\section{Orbital relaxation and the poles of correlated response functions}

\subsection{Conventions}

Formulas use $\hbar=1$, so $\omega$ denotes a photon energy. The Hamiltonian is $H+vD\cos\omega t$, with $D$ Hermitian, $v$ real and $\omega$ away from all poles. Braces $\{\cdot\}$ denote the average over one period. For a normalised periodic state $\psi$, with its secular phase removed, the quasi-energy is
\begin{equation}
Q(v)=\{\langle\psi|H+vD\cos\omega t-i\partial_t|\psi\rangle\}.
\end{equation}
If $Q$ is stationary with respect to $\psi$, then $dQ/dv=\{\langle D\rangle\cos\omega t\}$, because the implicit dependence on $v$ drops out. Writing the in-phase linear response as $\delta\langle D\rangle=-v\chi(\omega)\cos\omega t$ gives
\begin{equation}
\chi(\omega)=-2\left.\frac{d^2Q}{dv^2}\right|_{v=0}.
\label{chi}
\end{equation}
For approximate methods, equation (\ref{chi}) defines $\chi$.

\subsection{The Hartree--Fock response}

Let the orbital rotation parameters be $\kappa(t)=\tfrac12(Xe^{-i\omega t}+Y^*e^{i\omega t})$ and let $\mathbf X=(X,Y)$. Products whose time dependence cancels survive the average. The second-order Hartree--Fock quasi-energy is therefore
\begin{equation}
Q^{(2)}_{\rm HF}=\tfrac14\left(\mathbf X^\dagger M\mathbf X+v\mathbf X^\dagger g+vg^\dagger\mathbf X\right),
\qquad M=E^{[2]}-\omega S^{[2]},
\end{equation}
\begin{equation}
E^{[2]}=\begin{pmatrix}A&B\\B^*&A^*\end{pmatrix},\qquad
S^{[2]}=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.
\end{equation}
Stationarity gives $\mathbf X=-vM^{-1}g$, the time-dependent Hartree--Fock (TDHF) equation, and $\chi_{\rm HF}=g^\dagger M^{-1}g$.

Assume a stable reference, $E^{[2]}>0$. The eigenvectors of $E^{[2]}u_n=\omega_nS^{[2]}u_n$ can then be normalised as $u_m^\dagger S^{[2]}u_n=\sigma_n\delta_{mn}$, where $\sigma_n$ is the sign of $\omega_n$. Completeness, $S^{[2]}\sum_n\sigma_nu_nu_n^\dagger=1$, yields
\begin{equation}
M^{-1}=\sum_n\frac{\sigma_nu_nu_n^\dagger}{\omega_n-\omega}.
\label{spectral}
\end{equation}

\subsection{A correlation correction with relaxed orbitals}

Let $x$ collect all Fourier components of the orbital parameters. Let $Q_c(x,v)$ be a real, smooth correlation functional from which the correlation amplitudes have been eliminated by their own equations. The relaxed method takes the orbitals $x_0(v)$ from $\partial Q_{\rm HF}/\partial x=0$ and evaluates
\begin{equation}
Q_{\rm rel}(v)=Q_{\rm HF}(x_0,v)+Q_c(x_0,v).
\end{equation}
Compare this with the stationary value $W(\lambda,v)$ of $Q_{\rm HF}+\lambda Q_c$, reached at $x_\lambda(v)$. Stationarity removes the implicit derivative, so $\partial W/\partial\lambda=Q_c(x_\lambda,v)$ and
\begin{equation}
Q_{\rm rel}=W(0,v)+\left.\frac{\partial W}{\partial\lambda}\right|_{\lambda=0},
\qquad
\chi_{\rm rel}=\chi_0+\left.\frac{\partial\chi_\lambda}{\partial\lambda}\right|_{\lambda=0}.
\label{trunc}
\end{equation}
The relaxed response is thus a first-order expansion of the response with optimised orbitals.

Expand $Q_{\rm HF}+\lambda Q_c$ about $x_\lambda(0)$. Second-order orbital parameters multiply a vanishing gradient, and the first-order ones give $\chi_\lambda=g_\lambda^\dagger M_\lambda^{-1}g_\lambda+c_\lambda$, where $c_\lambda$ is the part without orbital response. With $N=\partial_\lambda M_\lambda|_0$ and $\partial_\lambda M_\lambda^{-1}|_0=-M^{-1}NM^{-1}$, equation (\ref{spectral}) gives, near a non-degenerate $\omega_n$ at which $N$, $\partial_\lambda g_\lambda$ and $\partial_\lambda c_\lambda$ are regular,
\begin{equation}
\chi_{\rm rel}=-\frac{|u_n^\dagger g|^2\,u_n^\dagger N(\omega_n)u_n}{(\omega_n-\omega)^2}
+O\!\left(\frac1{\omega_n-\omega}\right).
\label{double}
\end{equation}

The numerator contains a pole shift. First-order perturbation theory for $M_\lambda u=0$ moves the root to $\omega_n+\lambda\delta_n$, with $\delta_n=\sigma_nu_n^\dagger N(\omega_n)u_n$. The shifted simple pole expands as
\begin{equation}
\frac{\sigma_n|u_n^\dagger g|^2}{\omega_n+\lambda\delta_n-\omega}
=\frac{\sigma_n|u_n^\dagger g|^2}{\omega_n-\omega}
-\lambda\frac{\sigma_n|u_n^\dagger g|^2\delta_n}{(\omega_n-\omega)^2}+O(\lambda^2),
\end{equation}
whose second term is the double pole in (\ref{double}). If $u_n^\dagger g$ and $\delta_n$ are non-zero, the truncation leaves the pole at the TDHF energy and raises its order.

At $\omega=0$, $M=E^{[2]}$. Let its lowest eigenvalue $e$, with unit eigenvector $u$, tend to zero at a Hartree--Fock instability. If $u^\dagger g$ and $u^\dagger Nu$ have finite non-zero limits and $\partial_\lambda g_\lambda|_0$ and $\partial_\lambda c_\lambda|_0$ stay finite, the static relaxed response diverges as $e^{-2}$.

\subsection{Coupled cluster with fixed orbitals}

Now keep the orbitals fixed and let $T$, including singles, follow the field. The amplitudes $t_\mu$ obey
\begin{equation}
i\dot t_\mu=\langle\mu|e^{-T}(H+vD\cos\omega t)e^T|0\rangle .
\end{equation}
With the Jacobian $\mathsf A$ and $\xi_\mu=\langle\mu|e^{-T}De^T|0\rangle$ at $v=0$, the coefficients of $e^{\mp i\omega t}$ are
\begin{equation}
\tau_\pm=-\tfrac v2(\mathsf A\mp\omega)^{-1}\xi.
\end{equation}
Add the amplitude equations, multiplied by $\bar t_\mu$, to the coupled-cluster quasi-energy. The zeroth-order multipliers remove the second-order amplitudes, and the first-order amplitude equations remove the first-order multipliers. If $\eta$ is the first amplitude derivative of the $D$ part of this Lagrangian and $\mathsf F$ the second derivative of its field-free part, then $Q^{(2)}=\tfrac v2\eta^T(\tau_++\tau_-)+\tau_+^T\mathsf F\tau_-$. Hence
\begin{equation}
\begin{split}
\chi_{\rm CC}={}&\eta^T\left[(\mathsf A-\omega)^{-1}+(\mathsf A+\omega)^{-1}\right]\xi\\
&-\left[(\mathsf A-\omega)^{-1}\xi\right]^T\mathsf F(\mathsf A+\omega)^{-1}\xi .
\end{split}
\label{cc}
\end{equation}
For a diagonalisable $\mathsf A$ with positive eigenvalues, the two resolvents have disjoint poles. Their product therefore has simple poles, all at plus or minus Jacobian eigenvalues.

\subsection{A two-electron bond}

Consider an isolated pair of identical dangling bonds on a silicon surface, modelled by two orthonormal site orbitals $a,b$ and two electrons in a singlet. The hopping element is $-\tau$ with $\tau>0$, the on-site interaction is $U$, and $D=n_a-n_b$. Write the doubly occupied orbital as
\begin{equation}
\varphi_1=\left(\sqrt{\tfrac{1+z}2}\,e^{-i\phi/2},\ \sqrt{\tfrac{1-z}2}\,e^{i\phi/2}\right).
\end{equation}
With $v_t=v\cos\omega t$, its energy is
\begin{equation}
E=-2\tau\sqrt{1-z^2}\cos\phi+\tfrac U2(1+z^2)+2v_tz .
\end{equation}
The time-derivative term contributes $-z\dot\phi$ to the quasi-energy. Stationarity gives $\dot\phi=\partial E/\partial z$ and $\dot z=-\partial E/\partial\phi$, which linearise to
\begin{equation}
\dot\phi=(2\tau+U)z+2v_t,\qquad \dot z=-2\tau\phi .
\end{equation}
Their solution is $z=z_1\cos\omega t$ and $\phi=(\omega z_1/2\tau)\sin\omega t$, with
\begin{equation}
z_1=-\frac{4\tau v}{\omega_0^2-\omega^2},\qquad
\omega_0^2=2\tau(2\tau+U).
\end{equation}
Since $\langle D\rangle=2z$,
\begin{equation}
\chi_{\rm HF}=\frac{8\tau}{\omega_0^2-\omega^2}.
\end{equation}
This is $g^\dagger M^{-1}g$ with $A=2\tau+U/2$, $B=U/2$ and $g=(\sqrt2,\sqrt2)$.

\paragraph{Relaxed MP2.}
The zeroth-order operator is the sum of the field-dependent Fock operators minus $i\partial_t$. Let $\varphi_2=(-\varphi_{1b}^*,\varphi_{1a}^*)$ be the virtual orbital. The TDHF equation removes the coupling to singles. The coupling to the double excitation is $k=U(1-z^2)/2$. The diagonal elements of $F-i\partial_t$ are $U/2+s$ for $\varphi_1$ and $U/2-s$ for $\varphi_2$, where
\begin{equation}
s=\tfrac U2z^2+v_tz-\tau\sqrt{1-z^2}\cos\phi-\tfrac12z\dot\phi .
\end{equation}
Inserting the full equation for $\dot\phi$ into the double-excitation gap $\Delta=-4s$ gives
\begin{equation}
\Delta=\frac{4\tau\cos\phi}{\sqrt{1-z^2}} .
\end{equation}
The second-order correction is the stationary value over $y$ of
\begin{equation}
Q_2=\{k(y+y^*)+y^*(\Delta-i\partial_t)y\}.
\end{equation}
At zero field $y_0=-U/(8\tau)$. Neither $k$ nor $\Delta$ has a term linear in $v$, so $y$ has no first-order part, and stationarity removes its second-order part. Therefore
\begin{equation}
Q_2^{(2)}=\left\{\frac{5U^2}{32\tau}z^2-\frac{U^2}{32\tau}\phi^2\right\}.
\end{equation}
Averaging with the TDHF solution and applying (\ref{chi}) gives
\begin{equation}
\chi_{\rm rel}=\frac{8\tau}{\omega_0^2-\omega^2}
-\frac{U^2(20\tau^2-\omega^2)}{4\tau(\omega_0^2-\omega^2)^2}.
\label{relmodel}
\end{equation}
The double-pole part of the correction is $-8\tau\delta/(\omega_0^2-\omega^2)^2$, with $\delta=U^2/2-U^3/(16\tau)$. It is the first-order effect of replacing $\omega_0^2$ by $\omega_0^2+\delta$.

\paragraph{CCSD.}
Let $g$ and $u$ be the bonding and antibonding orbitals. In the singlet basis $|gg\rangle$, $|S\rangle=(|gu\rangle+|ug\rangle)/\sqrt2$, $|uu\rangle$,
\begin{equation}
H=\begin{pmatrix}U/2-2\tau&0&U/2\\0&U&0\\U/2&0&U/2+2\tau\end{pmatrix}.
\end{equation}
With $\rho=\sqrt{4\tau^2+U^2/4}$, the ground energy is $U/2-\rho$. For $U\ne0$ the ground state is proportional to $|gg\rangle+t|uu\rangle$, with $t=(4\tau-2\rho)/U$. The excitation energy to $|S\rangle$ is $\Omega=U/2+\rho$. In the field the state acquires a component $c|S\rangle$ obeying
\begin{equation}
i\dot c=\Omega c+\sqrt2(1+t)v_t .
\label{single}
\end{equation}
Using $\langle D\rangle=2\sqrt2(1+t)\,{\rm Re}\,c/(1+t^2)$ and $2t/(1+t^2)=-U/(2\rho)$,
\begin{equation}
\chi=\frac{4\Omega(1+t)^2}{(1+t^2)(\Omega^2-\omega^2)}
=\frac{16\tau^2}{\rho(\Omega^2-\omega^2)}.
\label{exact}
\end{equation}
CCSD gives the same function. Its singles Jacobian is $\Omega$, its doubles multiplier is $\bar t=-U/(4\rho)$, and
\begin{equation}
\xi=\sqrt2(1+t),\quad \eta=\sqrt2(1-2t\bar t),\quad
\mathsf F=\tfrac U2+\tfrac{U^2}{4\rho}.
\end{equation}
Substitution in (\ref{cc}) gives (\ref{exact}). Expanding (\ref{relmodel}) and (\ref{exact}) in $U$ at fixed $\omega\ne2\tau$ gives identical terms through $U^2$, although their poles differ.

\paragraph{Brueckner CCD.}
Brueckner orbitals are defined by the absence of singles, at every time. Rotate the orbitals to $g+\kappa u$ and $u-\kappa^*g$. To first order, the state with doubles amplitude $t$ then has the $|S\rangle$ coefficient
\begin{equation}
c=\sqrt2(\kappa-t\kappa^*),\qquad
\kappa=\frac{c+tc^*}{\sqrt2(1-t^2)} .
\end{equation}
The inverse exists because $|t|<1$. The rotation and the doubles amplitude thus cover all singlet states near the ground state, up to norm and phase. Projection on all three basis states reproduces the Schr\"odinger equation, so $c$ obeys (\ref{single}). With the moment taken as the expectation value of the propagated state, Brueckner CCD gives (\ref{exact}) too. Its orbitals respond, but their equation contains correlation, and their poles lie at $\pm\Omega$ instead of $\pm\omega_0$.

\paragraph{Static instability.}
As $U\to-2\tau$ from above, $\omega_0\to0$ and
\begin{equation}
(2\tau+U)^2\chi_{\rm rel}(0)\to-5\tau,\qquad
\chi(0)\to\frac1\tau\left(2+\frac6{\sqrt5}\right).
\end{equation}
The relaxed MP2 value diverges with a negative sign, while the CCSD and Brueckner CCD value stays finite.

\subsection{Numerical illustration}

Assume $\tau=$ 0.5 eV, $U=$ 0.6 eV and a site separation $L=$ 0.4 nm for the silicon dangling-bond pair. A field along the axis gives $v=e\mathcal EL/2$, so the polarisability is $\alpha=(eL/2)^2\chi$. The table lists the polarisability volume $\alpha/(4\pi\varepsilon_0)$ in nm$^3$.

\begin{center}
\begin{tabular}{cccc}
$\omega$ (eV) & TDHF & relaxed MP2 & CCSD and Brueckner CCD\\ \hline
0 & 0.144 & 0.124 & 0.122\\
1.00 & 0.384 & 0.269 & 0.274\\
1.25 & 6.14 & −19.2 & 0.905\\
1.28 & −6.00 & −29.6 & 1.31
\end{tabular}
\end{center}

The TDHF pole lies at 1.265 eV and the common CCSD and Brueckner CCD pole at 1.344 eV. The last two photon energies lie on opposite sides of the TDHF pole and below the coupled-cluster pole. TDHF changes sign between them, as a simple pole requires. Relaxed MP2 is negative at both, as its double pole requires, while CCSD and Brueckner CCD remain positive. In this model the relaxed MP2 divergence therefore marks a Hartree--Fock excitation energy, not an excitation energy of the correlated pair.

Relaxed MP2 diverges faster than TDHF as the photon energy approaches the TDHF pole from below, while CCSD and Brueckner CCD stay finite. The magnitude of the polarisability volume is plotted against the distance $\omega_0-\omega$ to that pole, with $\tau=$ 0.5 eV, $U=$ 0.6 eV and $L=$ 0.4 nm held fixed. For each tenfold reduction of this distance, the TDHF curve rises about tenfold and the relaxed MP2 curve about a hundredfold, as a simple and a double pole require.

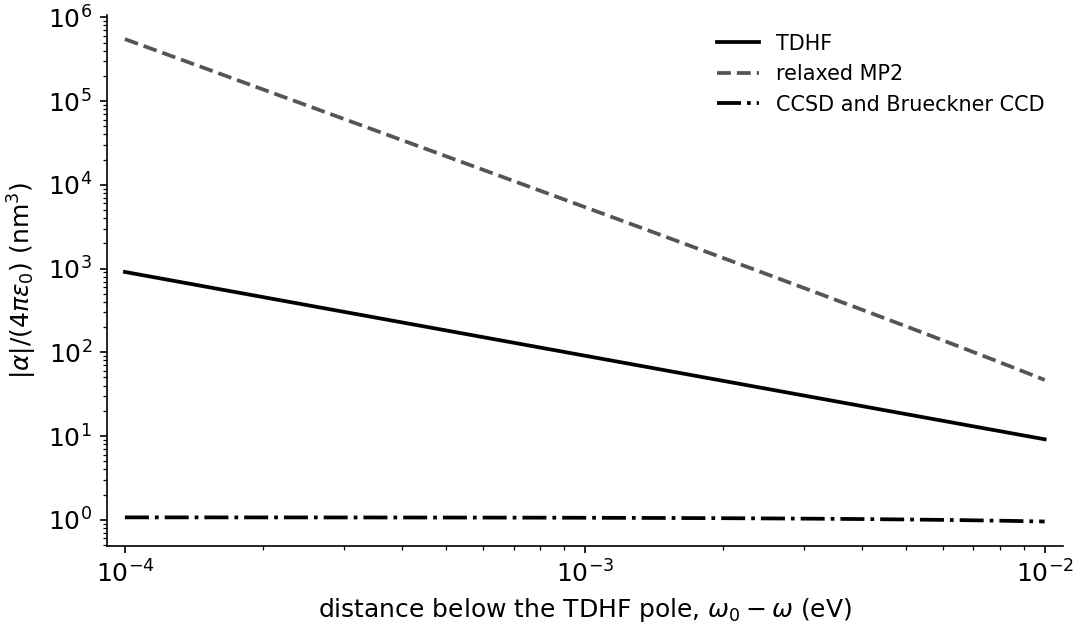

